Heavy-metal thickness for the least switching current

1. The question and its conventions

A write line of heavy metal has thickness t and width w. It lies against a magnetic layer. A charge current of uniform density j flows along the line, and the spin Hall effect drives a spin current across its thickness towards the magnet. The magnet switches when the torque per unit area reaches a threshold Γ that does not depend on t. Which thickness needs the least total current?

Conventions:

• The coordinate z runs across the thickness, from the outer surface at z = 0 to the magnet at z = t.
• The elementary charge e is positive. The spin current density J(z) is e times the difference between the number fluxes of the two spin directions, counted positive towards the magnet. Each electron carries spin ħ/2, so the angular momentum flux is (ħ/2e) J.
• The spin density s(z) is e times the difference between the two number densities.
• The spin Hall angle is θ. The spin axis is chosen so that θj is positive.
• The spin diffusion length is λ = √(Dτ), with diffusion constant D and spin relaxation time τ.

Premises shared by everything below:

• The resistivity, θ, D and τ have the same values at every thickness.
• The magnet carries no part of the charge current.
• The spin polarisation is perpendicular to the magnetisation, and the interface absorbs every spin that reaches it. The absorbed spin current is the sole source of torque.
• No spin passes through the outer surface.

The total current is I = jwt. If a fraction F of the spin Hall current θj is absorbed, the threshold condition reads

Γ = (ħ/2e) θ j F.

Solve this for j and multiply by wt. With x = t/λ,

I = (2eΓwλ/ħθ) · G(x), G(x) = x/F(x). (1)

The prefactor does not contain t. The task is therefore to find F(x) and to minimise G(x).

Predict: if F were the same at every thickness, which line would be best?

Then G would be proportional to x, and the thinnest line would win. A minimum at a finite thickness has to come from the fall of F in a thin line.

2. First derivation: diffusion equation and differential calculus

Step 1. The two balance laws

The spin current is the sum of the spin Hall drive and diffusion:

J = θj − D ds/dz. (2)

In the steady state, spin current disappears where spins relax:

dJ/dz = −s/τ. (3)

Predict: what equation for s follows when (2) is put into (3)?

The drive θj is uniform, so its derivative vanishes. What remains is

d²s/dz² = s/λ². (4)

Step 2. The boundary conditions

At the outer surface J(0) = 0. At the perfectly absorbing interface s(t) = 0.

Predict: which combination of exponentials satisfies the second condition at once?

It is a hyperbolic sine that vanishes at z = t:

s(z) = A sinh((t − z)/λ).

Its derivative is −(A/λ) cosh((t − z)/λ), so (2) gives

J(z) = θj + (DA/λ) cosh((t − z)/λ).

The condition J(0) = 0 fixes the constant:

A = −θjλ / [D cosh(t/λ)].

The negative sign says that the drive depletes the line of the spins it sends to the magnet. Inserting A,

J(z) = θj [1 − cosh((t − z)/λ)/cosh(t/λ)].

At z = t the upper hyperbolic cosine equals 1. The absorbed fraction is

F(x) = J(t)/(θj) = 1 − sech x. (5)

The torque efficiency, defined as J(t)/j, is therefore θ(1 − sech(t/λ)).

Step 3. Why a minimum exists

Predict: how does G = x/(1 − sech x) behave for a very thin and for a very thick line?

For small x, sech x = 1 − x²/2 + …, so F approaches x²/2 and G grows as 2/x. For large x, F approaches 1 and G grows as x. Since G is continuous and positive and rises without bound at both ends, it has a minimum in between.

Step 4. The condition for the minimum

The quotient rule gives

dG/dx = (F − x dF/dx)/F², dF/dx = sech x tanh x.

Write the numerator over a common factor:

F − x dF/dx = sech x · [cosh x − 1 − x tanh x].

Two half-angle identities simplify the bracket:

cosh x − 1 = 2 sinh²(x/2) = sinh x tanh(x/2),
(cosh x + 1) tanh(x/2) = 2 sinh(x/2) cosh(x/2) = sinh x.

The first turns the bracket into tanh x · [cosh x tanh(x/2) − x]. The second replaces cosh x tanh(x/2) by sinh x − tanh(x/2). Hence

dG/dx = sech x tanh x · H(x)/F², (6)
H(x) = sinh x − tanh(x/2) − x.

The factors in front of H are positive for x > 0, so the sign of H decides whether G rises or falls.

Step 5. How many solutions are there?

Predict: can H have two positive zeros?

Differentiate twice:

H′(x) = cosh x − ½ sech²(x/2) − 1,
H″(x) = sinh x + ½ sech²(x/2) tanh(x/2).

At the origin H = 0 and H′ = −1/2. For x > 0 the second derivative is positive, so H is convex there. It starts downwards, bends upwards throughout and tends to infinity. It therefore crosses zero once at positive x, from negative to positive. By (6), G falls before this point and rises after it. The point is the global minimum, and it obeys

sinh x − tanh(x/2) = x. (7)

Step 6. The number

Newton's rule replaces a trial value x by x − H(x)/H′(x).

Predict: starting at x = 2, where H is positive, from which side will the trial values approach the zero?

A tangent to a convex curve lies below the curve. To the right of the zero H rises, so the tangent meets the axis between the zero and the trial point. The values therefore come down from above:

first step: 1.66097
second step: 1.52695
third step: 1.50602
fourth step: 1.50553

The limit is x = 1.5055. To three figures,

t = 1.51 λ.

3. Second derivation: random walkers and a marginal argument

This route starts again from the premises of section 1. It uses neither the diffusion equation nor the spin profile, and it finds the optimum by comparing an average with a marginal gain.

Step 1. Count what arrives

The spin Hall drive carries spin at the rate θj per unit area across every plane of the line. In the interior, what leaves one thin slice enters the next. At the magnet, the drive delivers θj.

Predict: what goes wrong with this balance at the outer surface?

The drive takes spin away from the surface at the rate θj, and nothing arrives from outside to replace it. Removing a spin of one direction changes the spin balance exactly as adding a spin of the opposite direction does. The surface therefore acts as a source that launches opposite spins at the rate θj.

These opposite spins wander at random. Some lose their polarisation on the way. The others reach the magnet and cancel part of the direct delivery. Let P be the probability that a launched spin reaches the magnet with its polarisation intact. In the steady state,

F = 1 − P. (8)

Step 2. Set up the walk

Divide the thickness into N steps of length a, so that t = Na. A walker moves one step left or right with probability ½ each. At the outer surface, site 0, it can move inwards alone. At each step its polarisation survives with probability q.

Predict: how can the reflecting surface be removed from the problem?

Let a free walker X move on all the integers, starting at 0. Its distance |X| from the origin performs the reflected walk. Reaching the magnet means that |X| reaches N for the first time. If this takes n* steps, the polarisation survives with probability q to the power n*. Thus P is the mean of q^(n*).

Step 3. Find a conserved mean

Choose k > 0 such that q cosh k = 1, and define after n steps

M(n) = qⁿ cosh(kX).

Predict: what is the mean of M after one more step?

Average over the two possible moves:

½ qⁿ⁺¹ [cosh(k(X + 1)) + cosh(k(X − 1))] = qⁿ⁺¹ cosh k cosh(kX) = M(n).

The last equality uses q cosh k = 1. The mean of M therefore keeps its initial value, which is 1.

Now stop the walk when |X| first equals N. A walk between two finite ends reaches one of them with probability 1, and up to that moment M lies between 0 and cosh(kN). Under these two conditions the optional stopping theorem says that the mean at the stopping time is still 1. At that time M = q^(n*) cosh(kN), and so

P = 1/cosh(kN). (9)

A short case confirms the pattern. For N = 3, let p₀, p₁, p₂ be the success probabilities from sites 0, 1 and 2. They obey

p₀ = q p₁, p₁ = ½q(p₀ + p₂), p₂ = ½q(p₁ + 1).

Elimination gives p₀ = q³/(4 − 3q²). With q = 1/cosh k this is 1/(4 cosh³k − 3 cosh k) = 1/cosh 3k, in agreement with (9).

Step 4. Let the steps become short

A walk with step length a and step time δ has D = a²/(2δ). Memoryless relaxation gives q = exp(−δ/τ) = exp(−a²/2λ²). The condition on k becomes

cosh k = exp(a²/2λ²).

For small a the left side is 1 + k²/2 + … and the right side is 1 + a²/2λ² + …. Hence k/a tends to 1/λ, and kN = (k/a)t tends to t/λ = x. The result is

P = sech x, F = 1 − sech x. (10)

Step 5. Add the metal slice by slice

By (1), the least current for a given torque belongs to the largest value of F/x. Keep j fixed and build up the line in thin slices. Each slice dx costs the same extra current and adds the absorbed fraction g(x) dx, where

g(x) = dF/dx = sech x tanh x.

Since F(0) = 0, the quantity F/x is the average of g from 0 to x.

Predict: when does one more slice raise the average?

It does so as long as the new slice yields more than the average so far. Define the difference, multiplied by x:

W(x) = x g(x) − F(x), W′(x) = x g′(x), d(F/x)/dx = W/x².

The slope of the marginal yield is

g′(x) = sech³x (1 − sinh²x).

So g rises up to sinh x = 1, which is x = 0.881, and falls afterwards. W starts at 0 and rises up to that point. From there it falls without interruption towards −1, because x g(x) tends to 0 and F tends to 1. W therefore has one positive zero, which lies beyond the peak of g. The average rises before this zero and falls after it, so the zero marks the global maximum of F/x. The condition is

g(x) = F(x)/x: marginal yield equals average yield. (11)

Step 6. Solve for the arrival probability P

Predict: can the optimum be found without treating x as the unknown?

Use P = sech x. Then tanh x = √(1 − P²), and (11) becomes

1 − P = x P √(1 − P²).

Divide by √(1 − P²) and insert x = arcosh(1/P):

√((1 − P)/(1 + P)) = P arcosh(1/P), 0 < P < 1. (12)

Each P in this interval corresponds to one positive x, so (12) inherits the single solution of (11). It is P = 0.4230. At the best thickness, this fraction of the direct delivery is cancelled and the fraction 0.5770 is absorbed. The thickness follows as

t = λ arcosh(1/P) = 1.51 λ,

which is the value found by the first route.

4. A worked line

Take a model heavy-metal write line with these assumed parameters: spin diffusion length λ = 6 nm, width w = 100 nm, spin Hall angle θ = 0.05 and threshold torque per area Γ = 10⁻⁵ J/m².

The best thickness is

t = 1.51 × 6 nm = 9.03 nm.

At this thickness G = 2.609. Equation (1) then gives a least switching current of 0.951 mA, at a current density of 1.05 × 10¹² A/m².

How does the switching current change when the line is made thinner or thicker than this? The plot shows I against t from equation (1), with λ = 6 nm, w = 100 nm, θ = 0.05 and Γ = 10⁻⁵ J/m² held fixed, together with the limits G = 2/x for a thin line and G = x for a thick one. The current rises steeply on the thin side and more gently on the thick side, and its minimum lies close to the thickness at which the two limits cross.

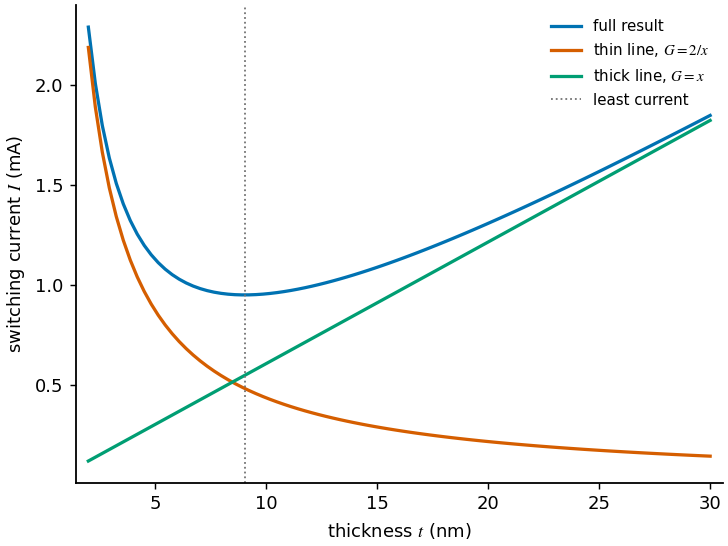

Predict: which of these results would change if θ were doubled?

The best thickness would stay, because θ does not enter (7). The least current and its density would both halve, because θ stands in the denominator of the prefactor in (1).

The penalty for another thickness is the ratio of G to its minimum. It depends on t/λ alone:

thickness | current relative to the least current
3 nm | 1.693
6 nm | 1.089
9 nm | 1.000
12 nm | 1.044
18 nm | 1.277

Predict: does the thickness of least current also give the least current density?

It does not. The density is proportional to 1/F, and F rises with every added slice. The density therefore keeps falling as the line becomes thicker.

Exercise. Find the thickness that gives the least heating power in the line at the switching threshold.

Solution. With resistivity ρ, the power per unit length is ρj²wt. Since j is proportional to 1/F, the quantity to minimise is x/F². Its derivative is (F − 2x dF/dx)/F³. The identities of section 2 turn the condition for a zero into

sinh x − tanh(x/2) = 2x.

The left side minus the right side is again convex for x > 0. It starts at zero with slope −3/2 and tends to infinity, so there is one positive solution, and it is a minimum. Its value is x = 2.45, or t = 14.7 nm in the model line. Least heating thus asks for a thicker line than least current.

5. What each route assumes

Both routes use the premises of section 1, a steady state, and quantities that are uniform along the length and across the width. Both take a spin Hall drive θj that the spin density does not alter. The position of the minimum of I also needs a threshold Γ that is independent of t.

The first route assumes in addition:

• a local diffusion law, equation (2), with a spin density that can be differentiated twice;
• a relaxation rate proportional to the local spin density, equation (3);
• perfect absorption in the form s(t) = 0, and a closed outer surface in the form J(0) = 0.

The second route assumes in addition:

• walkers that move independently, so that direct and cancelling deliveries add;
• steps to left and right that are equally likely and uncorrelated;
• loss of polarisation with the same probability at every step, whatever the walker's past;
• absorption at the first arrival at the magnet, and reflection at the outer surface;
• the limit of short steps at fixed D and τ.

The two sets describe the same transport in different terms. The first follows a density profile and locates the zero of a derivative through convexity. The second follows single spins to their first arrival and balances marginal against average yield. Under either set, the total current for a given torque is least at t = 1.51 λ.